Dear colleague,

Your 64 contact levels need 6 masks if you do not trim the resist. Here is that count, and how it changes with resist budget and process time.

**Counting.** Take a stack of identical layer pairs of pitch $p$. A staircase of $N$ levels has pads at depths $0,p,\dots,(N-1)p$, the unetched top included. Each of the $m$ masks is one resist coat and exposure. Mask $i$ is etched $t_i$ times, with $t_i-1$ trims in between that uncover further pads. Each etch removes $u_i$ pairs from every uncovered pad, whatever its depth.

A pad thus receives $d_i\in\{0,\dots,t_i\}$ etches from mask $i$ and ends on level $\sum_i d_iu_i$. Each mask offers $b_i=t_i+1$ depths, zero included, so for any unit depths

$$N\le\prod_{i=1}^{m}(t_i+1).$$

Choose $u_1=1$ and $u_{i+1}=b_iu_i$. The $d_i$ are then the digits of a mixed-radix number, every level occurs once, and the bound is attained. Without trimming $b_i=2$, so

$$m\ge\lceil\log_2N\rceil,$$

with equality for the binary weights $u_i=2^{i-1}$.

To realise the digits, lay pads of width $w$ in a row. For mask $i$, group them in blocks of $u_i$ with digits $0,1,\dots,t_i,t_i,\dots,1,0$, repeated. Open the resist over the blocks with digit $t_i$ and pull its edges back by $u_iw$ per trim. Each rising or falling run holds every digit once while the higher digits stay fixed, so every combination appears. I use this layout and these weights for all trimmed schemes.

**Dimensionless groups.** Let resist of usable thickness $H$ lose $p/S$ per pair etched, $S$ being the selectivity, and a thickness $r$ per unit of edge recession. A mask consumes the fraction

$$f=\frac{tu}{K}+\frac{(t-1)u}{L},\qquad K=\frac{SH}{p},\qquad L=\frac{H}{rw},$$

and must satisfy $f\le1$. Charge fixed times $A$ per mask, $B$ per etch and $D<A$ per trim. With $E=\sum_it_i$ etches, the total time is

$$(B+D)(m\rho+E),\qquad \rho=\frac{A-D}{B+D}.$$

The fastest scheme therefore depends on $N$, $K$, $L$ and $\rho$.

**Etch budget $K$.** Without trimming, $u_i\le K$. Take $K$ a positive integer, sort the depths upward and put $n_j=1+u_1+\dots+u_j$. Level $n_j$ is missed if $u_{j+1}>n_j$. Hence, while $n_j<N$,

$$n_{j+1}\le n_j+\min(n_j,K),$$

and equality leaves no gaps. The count doubles for $q=\lfloor\log_2K\rfloor+1$ masks and then grows by $K$ per mask. For $N\le2^q$ the logarithmic law holds; beyond it,

$$m=q+\left\lceil\frac{N-2^q}{K}\right\rceil=\frac NK+\left(q-\frac{2^q}{K}\right)+\theta,\qquad 0\le\theta<1.$$

The crossover from logarithmic to linear growth lies at $N=2^q$, which exceeds $K$ by at most a factor of two. At $K=1$ you need $N-1$ masks.

**Trim budget $L$.** For the first mask, $f\le1$ gives $t_1\le t_*=K(L+1)/(K+L)$. Expanding the denominator,

$$t_*=(L+1)\left(1-\frac LK+\dots\right)\quad(L\ll K),$$

$$t_*=K\left(1-\frac{K-1}{L}+\dots\right)\quad(L\gg K).$$

Trimming sets the limit below the crossover $L=K$, and etching above it. For $L\le1$ no trim fits.

Any trimmed mask has $(t-1)u<L$ and $t+1\le3(t-1)$, so it brings the level count to $bu<3L$. Each mask after the last trimmed one at most doubles the count. A trimmed scheme in this layout thus needs $m>1+\log_2(N/3L)$: at fixed $L$, trimming lowers the logarithmic bound by no more than a constant.

**Time ratio $\rho$.** Set the resist limit aside and treat $m$ and a common radix $b\ge2$ as continuous. Then $m=\ln N/\ln b$, and the time is proportional to $(\rho+b-1)/\ln b$. Its derivative vanishes at

$$b\ln b-b+1=\rho.$$

The left side increases with $b$, so the optimum stays at $b=2$ up to $\rho_0=2\ln2-1$, which is 0.386. Just above, linearising gives $b\simeq2+(\rho-\rho_0)/\ln2$.

For large $\rho$, write $\ln b=\ln(\rho-1)-\ln(\ln b-1)$ and iterate once:

$$\ln b=\ln\rho-\ln\ln\rho+o(1).$$

The mask count thus falls as the inverse of a logarithm until $b$ reaches $N$.

**Your 64 levels.** Take a model process with assumed values $p$ = 50 nm, $w$ = 300 nm, $H$ = 3000 nm, $S$ = 2 and $r$ = 1. Then $K$ = 120 and $L$ = 10.

The binary etches remove $1,2,\dots,2^5$ pairs, together 3150 nm. The deepest removes 1600 nm and needs $H\ge$ 800 nm. Doubling lasts to 128 levels; 512 levels would take 11 untrimmed masks instead of 9.

The inequality of arithmetic and geometric means, applied to the $b_i$, gives $E\ge m(N^{1/m}-1)$. Each row below attains this bound rounded up.

| Masks | Radices $b_i$ | Etches $E$ | Largest $f$ |
|---|---|---|---|
| 6 | 2, 2, 2, 2, 2, 2 | 6 | 0.267 |
| 5 | 4, 2, 2, 2, 2 | 7 | 0.267 |
| 4 | 4, 4, 2, 2 | 8 | 0.900 |
| 3 | 4, 4, 4 | 9 | 3.60 |
| 2 | 8, 8 | 14 | 5.27 |
| 1 | 64 | 63 | 6.72 |

More than six masks take longer, since $E\ge m$. Comparing $m\rho+E$ without the resist limit, the first four rows tie at $\rho$ = 1. Six masks win below that value, three up to $\rho$ = 5, two up to $\rho$ = 49, and one beyond.

The model's resist excludes the last three rows, where $f>1$. No other three-mask scheme fits this layout: trimming the first mask alone gives at most $4(\lfloor t_*\rfloor+1)$ = 44 levels, and trimming a later one gives fewer than $6L$ = 60. In this model, then, your fastest choice is the six binary-weighted masks for $\rho$ below 1, and four masks with radices 4, 4, 2, 2 above it.

The plot below shows the time $m\rho+E$ of each row of the table, divided by that of the six binary masks, against $\rho$ at $N$ = 64. Four curves cross at $\rho$ = 1, and the lowest curve then passes from three masks to two at 5 and to one at 49. These three schemes have $f>1$ in the model, so beyond the first crossing the four-mask curve is the lowest you can use.

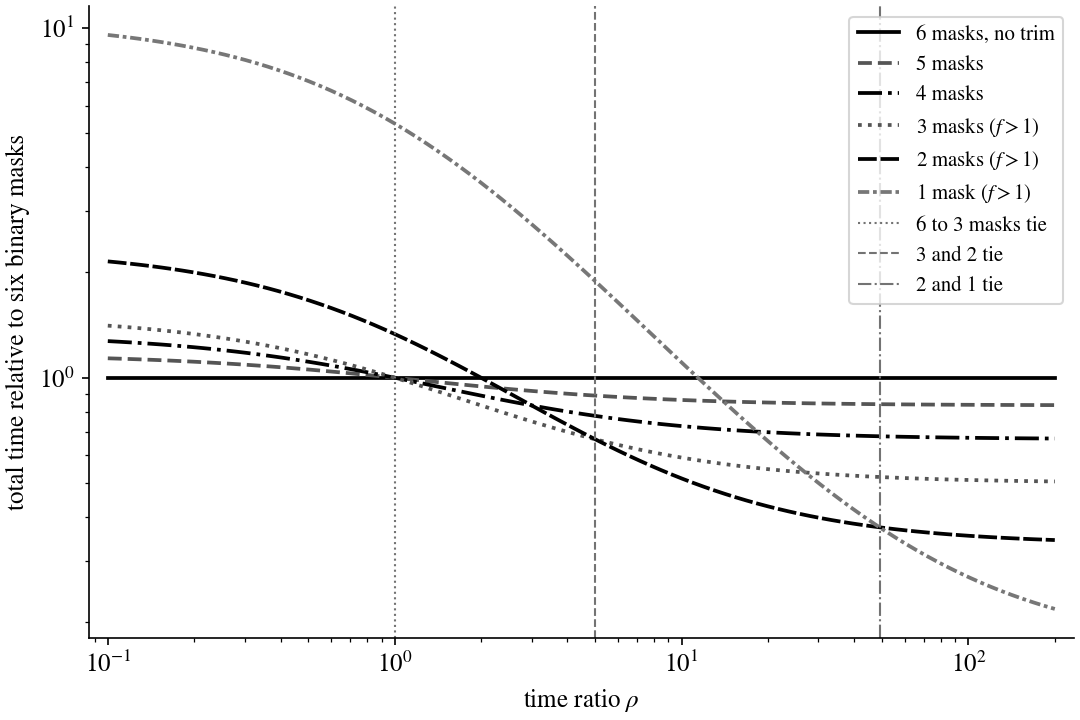

